# The Suhl–Nakamura interaction and frequency pulling

A nuclear spin in an ordered magnet tilts the electron spin of its own atom. Exchange spreads the tilt over many sites, and the nuclei on those sites feel it through their own hyperfine coupling. We derive this indirect coupling between nuclei, the Suhl–Nakamura interaction, and the shift of the nuclear resonance that it causes, called frequency pulling. At each **Predict**, write down your answer before you read on.

## 1. Premises and conventions

Take a simple cubic lattice of $N$ sites with spacing $a$, volume $v_0=a^3$ per site and periodic boundaries. Each site carries an electron spin $\mathbf S_i$ and a nuclear spin $\mathbf I_i$, both dimensionless, with quantum numbers $S$ and $I$. At each site the $z$ axis points along the ordered electron spin, and $S^\pm=S^x\pm iS^y$, $I^\pm=I^x\pm iI^y$. The symbols $\gamma_e$ and $\gamma_n$ are the magnitudes of the gyromagnetic ratios.

A sum over $\langle ij\rangle$ counts each nearest-neighbour bond once, and a sum over $\mathbf k$ covers the cubic Brillouin zone. Fourier components are $O_{\mathbf k}=N^{-1/2}\sum_j e^{-i\mathbf k\cdot\mathbf r_j}O_j$, and

$$f_{\mathbf k}=\tfrac13(\cos k_xa+\cos k_ya+\cos k_za),$$

with the components of $\mathbf k$ taken along the cube edges.

**P1, coupling.** The nuclei enter through the isotropic hyperfine term

$$H_{\rm hf}=-A\sum_i\mathbf I_i\cdot\mathbf S_i,\qquad A>0. \tag{1}$$

Nuclear Zeeman, quadrupole and dipolar terms and all damping are left out of the model.

**P2, harmonic electrons.** The electron energy is kept to second order in the transverse spin components. The reduction of the ordered spin by zero-point and thermal magnons is left out.

**P3, nuclear polarisation.** Wherever $I_i^z$ multiplies a transverse deviation, it is replaced by $p=\langle I^z\rangle$, its thermal mean in the static hyperfine field.

Equation (1) then defines two energies,

$$\hbar\omega_n=AS,\qquad W_N=Ap. \tag{2}$$

The first is the nuclear level spacing in the field of the ordered electrons. The second is the electron level spacing in the field of the polarised nuclei.

**P4, slow nuclei.** The energy $\hbar\omega_n$ is much smaller than every magnon energy.

## 2. Magnons in a ferromagnet

Let the electrons have the Hamiltonian

$$H_e=-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j-\Delta_0\sum_iS_i^z,$$

with $J>0$ and a Zeeman energy $\Delta_0>0$. Under P2 the Holstein–Primakoff representation by bosons $c_i$ reads $S_i^z=S-c_i^\dagger c_i$, $S_i^+=\sqrt{2S}\,c_i$ and $S_i^-=\sqrt{2S}\,c_i^\dagger$. Apart from a constant, each bond contributes $JS(c_i^\dagger-c_j^\dagger)(c_i-c_j)$. For a plane wave, a bond along the first cube edge gives $JS|1-e^{ik_xa}|^2=2JS(1-\cos k_xa)$, and the three directions add up to $6JS(1-f_{\mathbf k})$.

> **Predict.** The longitudinal part of (1) is $-AI_i^zS_i^z$. Besides setting the nuclear frequency, what does it do to the magnons?

It raises their gap. By P3,

$$-AI_i^zS_i^z=-\hbar\omega_nI_i^z+AI_i^zc_i^\dagger c_i\;\to\;-\hbar\omega_nI_i^z+W_Nc_i^\dagger c_i .$$

The unperturbed Hamiltonian is therefore $H_0=\sum_{\mathbf k}E_{\mathbf k}c_{\mathbf k}^\dagger c_{\mathbf k}-\hbar\omega_n\sum_iI_i^z$, with

$$E_{\mathbf k}=\Delta+6JS(1-f_{\mathbf k}),\qquad \Delta=\Delta_0+W_N. \tag{3}$$

For $ka\ll1$ the cosines expand to give $E_{\mathbf k}=\Delta+Dk^2$, with stiffness $D=JSa^2$.

## 3. Eliminating the virtual magnons

The transverse part of (1) is $-\tfrac12A\sum_i(I_i^+S_i^-+I_i^-S_i^+)$. In terms of magnons it becomes

$$V=-A\sqrt{S/2}\,\sum_{\mathbf k}\left[I_{\mathbf k}^+c_{\mathbf k}^\dagger+(I_{\mathbf k}^+)^\dagger c_{\mathbf k}\right]. \tag{4}$$

> **Predict.** $V$ changes the magnon number by one, so it has no first-order effect in the magnon vacuum. What process appears in second order, and with what sign?

The first term raises a nuclear spin, which releases $\hbar\omega_n$, and creates a magnon, which costs $E_{\mathbf k}$. By P4 this intermediate state lies higher in energy, so the magnon is virtual. The second term absorbs it and lowers a nuclear spin, on the same site or another. The initial and final states have equal unperturbed energy, and degenerate second-order perturbation theory gives

$$H_{\rm SN}=-\frac{A^2S}{2}\sum_{\mathbf k}\frac{(I_{\mathbf k}^+)^\dagger I_{\mathbf k}^+}{E_{\mathbf k}-\hbar\omega_n}.$$

To find the expansion parameter, note that P3 gives $[I_{\mathbf k}^+,(I_{\mathbf k}^+)^\dagger]=2p$. The matrix element between one nuclear excitation and one magnon thus has magnitude $A\sqrt{Sp}$. Its square divided by $E_{\mathbf k}^2$ is $\hbar\omega_nW_N/E_{\mathbf k}^2$, which is small by P4 because $W_N<E_{\mathbf k}$.

Now drop $\hbar\omega_n$ from the denominator, again by P4, and return to site operators:

$$H_{\rm SN}=-\frac12\sum_{i,j}U_{ij}I_i^-I_j^+,\qquad U_{ij}=\frac1N\sum_{\mathbf k}\tilde U_{\mathbf k}\,e^{i\mathbf k\cdot(\mathbf r_i-\mathbf r_j)},\qquad \tilde U_{\mathbf k}=\frac{A^2S}{E_{\mathbf k}}. \tag{5}$$

Operators on different sites commute, and $U_{ij}=U_{ji}$ because $E_{\mathbf k}$ is even. The pair part of (5) can therefore be written

$$-\frac12\sum_{i\ne j}U_{ij}I_i^+I_j^- .$$

This is the Suhl–Nakamura interaction: one nucleus flips up while another flips down. The terms with $i=j$ are single-site energies, $-\tfrac12U_{ii}[I(I+1)-(I_i^z)^2-I_i^z]$.

## 4. The range of the interaction

> **Predict.** Form a length from $\Delta$ and $D$. How should $U_{ij}$ behave at shorter and at longer distances?

The length is $b=(D/\Delta)^{1/2}$. For $b\gg a$ and separations $r\gg a$ we adopt the continuum approximation: $E_{\mathbf k}$ is replaced by $\Delta+Dk^2$, and $N^{-1}\sum_{\mathbf k}$ by $v_0\int d^3k/(2\pi)^3$ over all $\mathbf k$. The angular integral of $e^{i\mathbf k\cdot\mathbf r}$ is $4\pi\sin(kr)/(kr)$, so

$$U(r)=\frac{A^2Sv_0}{2\pi^2Dr}\int_0^\infty\frac{k\sin kr}{k^2+b^{-2}}\,dk .$$

The integrand is even. The integral is thus half the imaginary part of the integral of $ke^{ikr}/(k^2+b^{-2})$ along the whole real axis. By Jordan's lemma we may close the contour in the upper half-plane, where the pole at $k=i/b$ has residue $\tfrac12e^{-r/b}$. The integral equals $\tfrac{\pi}{2}e^{-r/b}$, and

$$\boxed{U(r)=\frac{A^2Sv_0}{4\pi D}\,\frac{e^{-r/b}}{r},\qquad b=\sqrt{D/\Delta}.} \tag{6}$$

The coupling falls as $1/r$ inside the range $b$ and is cut off exponentially outside it.

> **Predict.** Stiffer exchange weakens the prefactor in (6) but lengthens the range. Which effect wins in the sum over all partners?

They cancel. Summing (5) over $j$ selects $\mathbf k=0$ and gives $\sum_jU_{ij}=\tilde U_0=A^2S/\Delta$, which does not contain $D$. The continuum form agrees, since $v_0^{-1}\int_0^\infty4\pi r^2U(r)\,dr=A^2Sb^2/D=A^2S/\Delta$.

The on-site coefficient $U_{ii}$ needs the lattice form (3). The inequality $1-\cos q\ge2q^2/\pi^2$, valid for $|q|\le\pi$, gives $E_{\mathbf k}>4Dk^2/\pi^2$ throughout the zone. For large $N$, enclosing the zone in a sphere of radius $\sqrt3\,\pi/a$ yields

$$U_{ii}<\frac{A^2Sv_0}{2\pi^2}\,\frac{\pi^2}{4D}\,\frac{\sqrt3\,\pi}{a}=\frac{\sqrt3\,\pi}{8}\,\frac{a^2}{b^2}\,\tilde U_0. \tag{7}$$

For $b\gg a$, the other sites therefore supply nearly all of $\tilde U_0$.

## 5. Pulling in the ferromagnet

> **Predict.** When all nuclei precess in phase, does (5) raise or lower their frequency? Does the shift depend on their polarisation?

Use $[I^+,I^z]=-I^+$ and $[I^+,I^-]=2I^z$ in the Heisenberg equation, with the Hamiltonian $-\hbar\omega_n\sum_jI_j^z+H_{\rm SN}$:

$$i\hbar\,\dot I_i^+=\hbar\omega_nI_i^+-I_i^z\sum_jU_{ij}I_j^+. \tag{8}$$

P3 replaces $I_i^z$ by $p$. In the term $j=i$ both operators belong to one nucleus and are not independent. The eigenvalues of $I^z-p$ are at most $2I$ in magnitude, so the replacement changes the coefficient of that term by at most $2IU_{ii}$. We require this to be small against the collective term $p\tilde U_0$, which by (7) is ensured by one more premise.

**P5, collective response.** The ratio $\rho=\dfrac{\sqrt3\,\pi I}{4p}\dfrac{a^2}{b^2}$ is much smaller than 1.

Equation (8) is now linear, and a wave $I_j^+\propto e^{i(\mathbf k\cdot\mathbf r_j-\omega_{\mathbf k}t)}$ solves it with

$$\hbar\omega_{\mathbf k}=\hbar\omega_n-p\tilde U_{\mathbf k}=\hbar\omega_n\left(1-\frac{W_N}{E_{\mathbf k}}\right). \tag{9}$$

These are nuclear spin waves. A uniform radio-frequency field drives the wave with $\mathbf k=0$, so the resonance is shifted by $\delta\omega/\omega_n=-W_N/\Delta$. It moves down, and the shift vanishes with $p$: the electrons lean towards the tilted nuclei and so reduce the torque on them.

To express the shift in magnetic quantities, apply a slow transverse field $B_1$ with the nuclei held fixed. The electron tilt $\theta$ minimises the energy per site $S(\tfrac12\Delta\theta^2-\hbar\gamma_eB_1\theta)$, so $\theta=\hbar\gamma_eB_1/\Delta$. The hyperfine field on a nucleus has magnitude $\omega_n/\gamma_n$ and turns with the electron spin. It acquires a transverse part $\theta\omega_n/\gamma_n=\eta B_1$, which defines the enhancement factor

$$\eta=\frac{\gamma_e}{\gamma_n}\frac{AS}{\Delta}.$$

The nuclear and electronic magnetisations have magnitudes $m=\hbar\gamma_np/v_0$ and $M=\hbar\gamma_eS/v_0$. Hence $\eta m/M=Ap/\Delta$, and

$$\boxed{\frac{\delta\omega}{\omega_n}=-\eta\,\frac mM.} \tag{10}$$

This result rests on P1–P5.

> **Predict.** If $\Delta_0=0$, turning all electron and nuclear spins together costs no energy. What frequency must then appear?

Zero must be a mode frequency. To check this without P4, keep the magnons as dynamical variables. From $H_0+V$ and P3,

$$i\hbar\,\dot c_{\mathbf k}=E_{\mathbf k}c_{\mathbf k}-A\sqrt{S/2}\,I_{\mathbf k}^+,\qquad i\hbar\,\dot I_{\mathbf k}^+=\hbar\omega_nI_{\mathbf k}^+-2pA\sqrt{S/2}\,c_{\mathbf k}.$$

Solutions proportional to $e^{-i\omega t}$ require

$$(E_{\mathbf k}-\hbar\omega)(\hbar\omega_n-\hbar\omega)=\hbar\omega_nW_N .$$

Dropping $\hbar\omega$ against $E_{\mathbf k}$ in the first factor returns (9). For $\Delta_0=0$ and $\mathbf k=0$ we have $E_0=W_N$, and $\omega=0$ is a root. The symmetry is respected because the gap in (3) includes the static field of the nuclei.

## 6. The easy-plane antiferromagnet

Keep the lattice and P1–P5, and replace the electron Hamiltonian by

$$H_e=J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j+K\sum_i(S_i^x)^2-W_B\sum_i\mathbf e\cdot\mathbf S_i,$$

with $J,K>0$. Here $x$ is the hard axis. A field $B$ lies in the easy plane, the unit vector $\mathbf e$ is antiparallel to it, and $W_B=\hbar\gamma_eB$. Define the exchange, anisotropy and nuclear fields by

$$W_E=6JS=\hbar\gamma_eB_E,\qquad W_A=2KS=\hbar\gamma_eB_A,\qquad W_N=\hbar\gamma_eB_N .$$

**P6, strong exchange.** $W_A$, $W_B$ and $W_N$ are all much smaller than $W_E$.

In the ordered state the two sublattices lie in the easy plane, nearly opposite to each other and nearly perpendicular to $\mathbf e$. Each is canted towards $\mathbf e$ by an angle $\psi$. The energy per site is $-\tfrac12W_ES\cos2\psi-W_BS\sin\psi$, and it is least at $\sin\psi=W_B/2W_E$. The hyperfine energy does not affect $\psi$, because in equilibrium each nucleus is polarised along its own electron spin.

At each site let $y$ complete the right-handed frame formed with the common hard axis $x$ and the local $z$. Neighbouring frames differ by a rotation through $\pi-2\psi$ about $x$, so

$$\mathbf S_i\cdot\mathbf S_j=S_i^xS_j^x-\cos2\psi\,(S_i^yS_j^y+S_i^zS_j^z)\pm\sin2\psi\,(S_i^yS_j^z-S_i^zS_j^y),$$

where the sign depends on the sublattice of $i$. The linear part of the last term cancels the linear Zeeman term at the equilibrium angle. Its remainder is of third order and is dropped by P2.

Now insert $S^z=S-[(S^x)^2+(S^y)^2]/2S$, constants aside. A unit decrease of $S^z$ costs $W_E\cos2\psi+W_B\sin\psi+W_N$, which equals $W_E+W_N$ at the equilibrium angle. The transverse bond terms supply the factor $f_{\mathbf k}$. With $|O_{\mathbf k}|^2=O_{-\mathbf k}O_{\mathbf k}$, the Hamiltonian is

$$H=\sum_{\mathbf k}\left[\frac{X_{\mathbf k}|S^x_{\mathbf k}|^2+Y_{\mathbf k}|S^y_{\mathbf k}|^2}{2S}-A\left(I^x_{-\mathbf k}S^x_{\mathbf k}+I^y_{-\mathbf k}S^y_{\mathbf k}\right)\right]-\hbar\omega_n\sum_iI_i^z, \tag{11}$$

$$X_{\mathbf k}=W_E(1+f_{\mathbf k})+W_A+W_N,\qquad Y_{\mathbf k}=W_E(1-f_{\mathbf k}\cos2\psi)+W_N. \tag{12}$$

Under P2, $[S_i^x,S_i^y]=iS$. With the nuclei held fixed, (11) therefore describes harmonic oscillators, whose quanta are magnons of energy $E_{\mathbf k}=(X_{\mathbf k}Y_{\mathbf k})^{1/2}$.

> **Predict.** At $\mathbf k=0$, which is softer: tilting both sublattices out of the plane, or turning both within it? How does $W_N$ enter the gap?

The out-of-plane tilt changes the angle between the sublattices and works against exchange. The in-plane turn leaves that angle unchanged and is soft. Equation (12) gives

$$X_0=2W_E+W_A+W_N\simeq2W_E,\qquad Y_0=\frac{W_B^2}{2W_E}+W_N, \tag{13}$$

where the approximation is P6. The electronic resonance frequency $\omega_e=(X_0Y_0)^{1/2}/\hbar$ then obeys

$$\omega_e^2=(\gamma_eB)^2+\omega_T^2,\qquad \omega_T^2=\frac{2W_EW_N}{\hbar^2}=2\gamma_e^2B_EB_N. \tag{14}$$

The nuclear field enters the squared gap multiplied by the exchange field. Dividing $\omega_T^2$ by $\omega_e^2$ gives the relation we shall need, $W_N/Y_0=\omega_T^2/\omega_e^2$.

## 7. Pulling in the antiferromagnet

The second-order energy shift of an oscillator under a static force follows from completing the square. Treat the nuclear components in (11) as static forces, a step that Section 8 checks. The minimum lies at $S^x_{\mathbf k}=ASI^x_{\mathbf k}/X_{\mathbf k}$ and $S^y_{\mathbf k}=ASI^y_{\mathbf k}/Y_{\mathbf k}$, and its value is

$$H_{\rm SN}=-\frac12\sum_{\mathbf k}\left(\tilde U^x_{\mathbf k}|I^x_{\mathbf k}|^2+\tilde U^y_{\mathbf k}|I^y_{\mathbf k}|^2\right),\qquad \tilde U^x_{\mathbf k}=\frac{A^2S}{X_{\mathbf k}},\quad \tilde U^y_{\mathbf k}=\frac{A^2S}{Y_{\mathbf k}}. \tag{15}$$

Setting $X_{\mathbf k}=Y_{\mathbf k}=E_{\mathbf k}$ recovers the pair interaction of the ferromagnet.

Since $Y_{\mathbf k}=Y_0+W_E\cos2\psi\,(1-f_{\mathbf k})$ has the form of (3), equations (6) and (7) and premise P5 carry over to the $y$ coupling with

$$\Delta\to Y_0,\qquad D\to\tfrac16W_Ea^2\cos2\psi. \tag{16}$$

The on-site part of the $x$ coupling obeys the same bound, because $X_{\mathbf k}>W_E(1+f_{\mathbf k})$ and shifting $\mathbf k$ by the zone-corner vector reverses the sign of $f_{\mathbf k}$.

> **Predict.** At $\mathbf k=0$ the $y$ coupling is much stronger than the $x$ coupling. Is the frequency still linear in the coupling, as in (9)?

It is not, because the two transverse components now have different restoring torques. With $[I_i^x,I_i^y]=iI_i^z\to ip$, the Heisenberg equations are

$$\hbar\dot I^x_{\mathbf k}=(\hbar\omega_n-p\tilde U^y_{\mathbf k})I^y_{\mathbf k},\qquad \hbar\dot I^y_{\mathbf k}=-(\hbar\omega_n-p\tilde U^x_{\mathbf k})I^x_{\mathbf k}.$$

The precession is elliptical, and $\hbar\omega_{\mathbf k}$ is the geometric mean of the two brackets:

$$\omega_{\mathbf k}^2=\omega_n^2\left(1-\frac{W_N}{X_{\mathbf k}}\right)\left(1-\frac{W_N}{Y_{\mathbf k}}\right). \tag{17}$$

A uniform radio-frequency field in the easy plane, perpendicular to $\mathbf e$, has the same projection on every local $y$ axis, of relative size $\sin\psi$. It therefore drives the mode with $\mathbf k=0$. There the first bracket of (17) is 1 by P6, and the second is $1-\omega_T^2/\omega_e^2$. Under P1–P6 the resonance lies at

$$\boxed{\omega=\omega_n\left(1-\frac{\omega_T^2}{\omega_e^2}\right)^{1/2}.} \tag{18}$$

By (14), $\omega_e^2$ contains $\omega_T^2$, so the root is real.

To compare with the ferromagnet, write

$$I_i^yI_j^y=\tfrac14\left(I_i^+I_j^-+I_i^-I_j^+-I_i^+I_j^+-I_i^-I_j^-\right).$$

The flip-flop terms have the form (5) with half the strength. By (9) they give $\delta\omega/\omega_n=-\omega_T^2/2\omega_e^2$, the first term in the expansion of (18). The higher terms come from the operators that raise or lower two nuclei together.

## 8. Checking the static elimination

> **Predict.** The nuclei precess, although we treated them as static forces. Which ratio controls the error?

Equation (11) gives four linear equations for each $\mathbf k$. With the index suppressed and $\varepsilon_n=\hbar\omega_n$, they read

$$\hbar\dot S^x=YS^y-\varepsilon_nI^y,\qquad \hbar\dot S^y=-XS^x+\varepsilon_nI^x,$$

$$\hbar\dot I^x=\varepsilon_nI^y-W_NS^y,\qquad \hbar\dot I^y=-\varepsilon_nI^x+W_NS^x .$$

For time dependence $e^{-i\varepsilon t/\hbar}$ their determinant vanishes when

$$\varepsilon^4-(XY+2\varepsilon_nW_N+\varepsilon_n^2)\,\varepsilon^2+\varepsilon_n^2(X-W_N)(Y-W_N)=0. \tag{19}$$

At $\varepsilon^2=XY$ the left side equals $-2\varepsilon_nW_NXY-\varepsilon_n^2W_N(X+Y-W_N)$, which is negative. The upper root $\varepsilon_+^2$ therefore exceeds $XY$. The product of the roots is the last term of (19), so the lower root $\varepsilon_-^2$ is not negative. Their sum then shows that $\varepsilon_+^2\le XY(1+\kappa)$, where $\kappa=(2\varepsilon_nW_N+\varepsilon_n^2)/XY$. Dividing the product by $\varepsilon_+^2$ and comparing with (17), we find

$$\frac{(\hbar\omega_{\mathbf k})^2}{1+\kappa}\le\varepsilon_-^2\le(\hbar\omega_{\mathbf k})^2. \tag{20}$$

Since $W_N\le(XY)^{1/2}=E_{\mathbf k}$, we have $1+\kappa\le(1+\hbar\omega_n/E_{\mathbf k})^2$. The relative error of the frequency is thus at most $\hbar\omega_n/E_{\mathbf k}$, the ratio that P4 takes to be small.

## 9. Temperature dependence

> **Predict.** The ordered electron spin is fixed by P2. Where does the temperature enter?

It enters through $p$. At nuclear temperature $T$, the level with $I^z=\mu$ has Boltzmann weight $e^{\mu\xi}$, where $\xi=\hbar\omega_n/k_BT$. For $I\xi\ll1$, expand the exponentials and use $\sum_\mu\mu=0$ and $\sum_\mu\mu^2=\tfrac13I(I+1)(2I+1)$:

$$p=\frac{\sum_\mu\mu\,e^{\mu\xi}}{\sum_\mu e^{\mu\xi}}\simeq\frac{I(I+1)}{3}\,\frac{\hbar\omega_n}{k_BT}. \tag{21}$$

This is Curie's law. Insert it in (14), with $m=\hbar\gamma_np/v_0$ now measured along the local axes:

$$\omega_T^2=\frac{2\gamma_ev_0}{\hbar^2\gamma_n}\,B_EAm=\frac{2I(I+1)}{3S}\,\frac{\gamma_eB_E\,\hbar\omega_n^2}{k_BT}. \tag{22}$$

Thus $\omega_T^2$ is proportional to $B_EAm$, and hence to $1/T$. Combining (14) and (18) gives

$$\frac{\omega_n^2}{\omega^2}-1=\frac{\omega_T^2}{(\gamma_eB)^2}\propto\frac1{B^2T}. \tag{23}$$

Cooling strengthens the pulling, and raising the field weakens it.

## 10. Numerical illustration

We represent the $^{55}$Mn resonance in CsMnF$_3$ by the easy-plane model of Section 6. All parameters in the table are assumed, so the results are the model's and not the compound's.

| Assumed parameter | Value |
|---|---|
| Electron spin $S$ | 2.5 |
| Nuclear spin $I$ | 2.5 |
| Hyperfine constant $A/h$ | 260 MHz |
| $\gamma_e/2\pi$ | 28 GHz/T |
| Exchange field $B_E$ | 35 T |
| Anisotropy field $B_A$ | 0.5 T |
| Lattice spacing $a$ | 0.4 nm |

Take a field of 0.3 T and a temperature of 2 K.

**Polarisation.** By (2), the unpulled frequency $\omega_n/2\pi$ is 650.0 MHz. Equation (21) gives $p$ = 0.0455, so the nuclei exert a field $B_N$ = 0.422 mT on the electrons.

> **Predict.** Can so weak a field compete with the applied one?

It can, because (14) compares $B$ with $(2B_EB_N)^{1/2}$, which is 0.172 T.

**Frequencies.** We find $\omega_T/2\pi$ = 4.81 GHz and $\gamma_eB/2\pi$ = 8.40 GHz, so that $\omega_e/2\pi$ = 9.68 GHz. Equation (18) puts the nuclear resonance at 563.9 MHz, a downward shift of 86.1 MHz. The lower root of (19), with the full $X_0$ of (13), is 563.6 MHz.

**Range.** Equations (6) and (16) give $b$ = 23.4 nm, or 58.4 lattice spacings. Two nuclei at that distance have a coupling $U(b)/h$ of 518 Hz. Summed over all sites, the coupling is $\tilde U_0^y/h$ = 3.53 GHz, so the shift is built from many weak contributions.

**Premises.** The product $X_{\mathbf k}Y_{\mathbf k}$ is concave in $f_{\mathbf k}$, so the lowest magnon lies at $\mathbf k=0$ or at the zone corner. The corner frequency is 166 GHz, above $\omega_e/2\pi$, so P4 is governed by $\omega_n/\omega_e$ = 0.067. For P5, $\rho$ = 0.022. The largest ratio in P6 is $W_A/W_E$ = 0.014, and the Curie expansion has $I\xi$ = 0.039. All four are below one tenth.

> **Predict.** Cool the model to 1 K in the same field. Use (23) to find the new resonance.

Halving the temperature doubles $\omega_n^2/\omega^2-1$, from 0.329 to 0.657. The electronic resonance rises to 10.8 GHz, and the nuclear resonance is pulled down to 504.9 MHz.

The nuclear resonance frequency $\omega/2\pi$ of (18) is plotted against the field $B$ at 2 K and 1 K, with the parameters of the table. It approaches the unpulled 650.0 MHz at high field and falls steeply at low field, and the colder curve lies lower throughout. The flip-flop terms alone, shown at 2 K, give nearly the whole shift at high field but increasingly underestimate it as $B$ drops towards and below $(2B_EB_N)^{1/2}$ = 0.172 T.

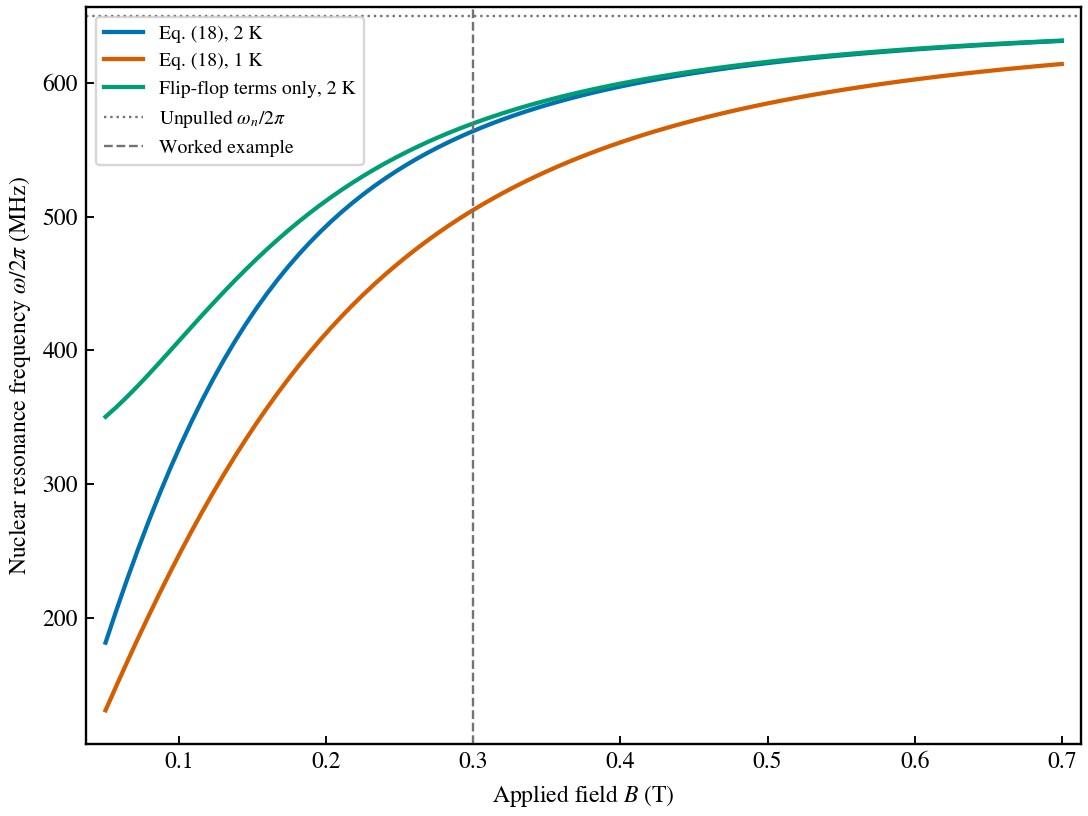

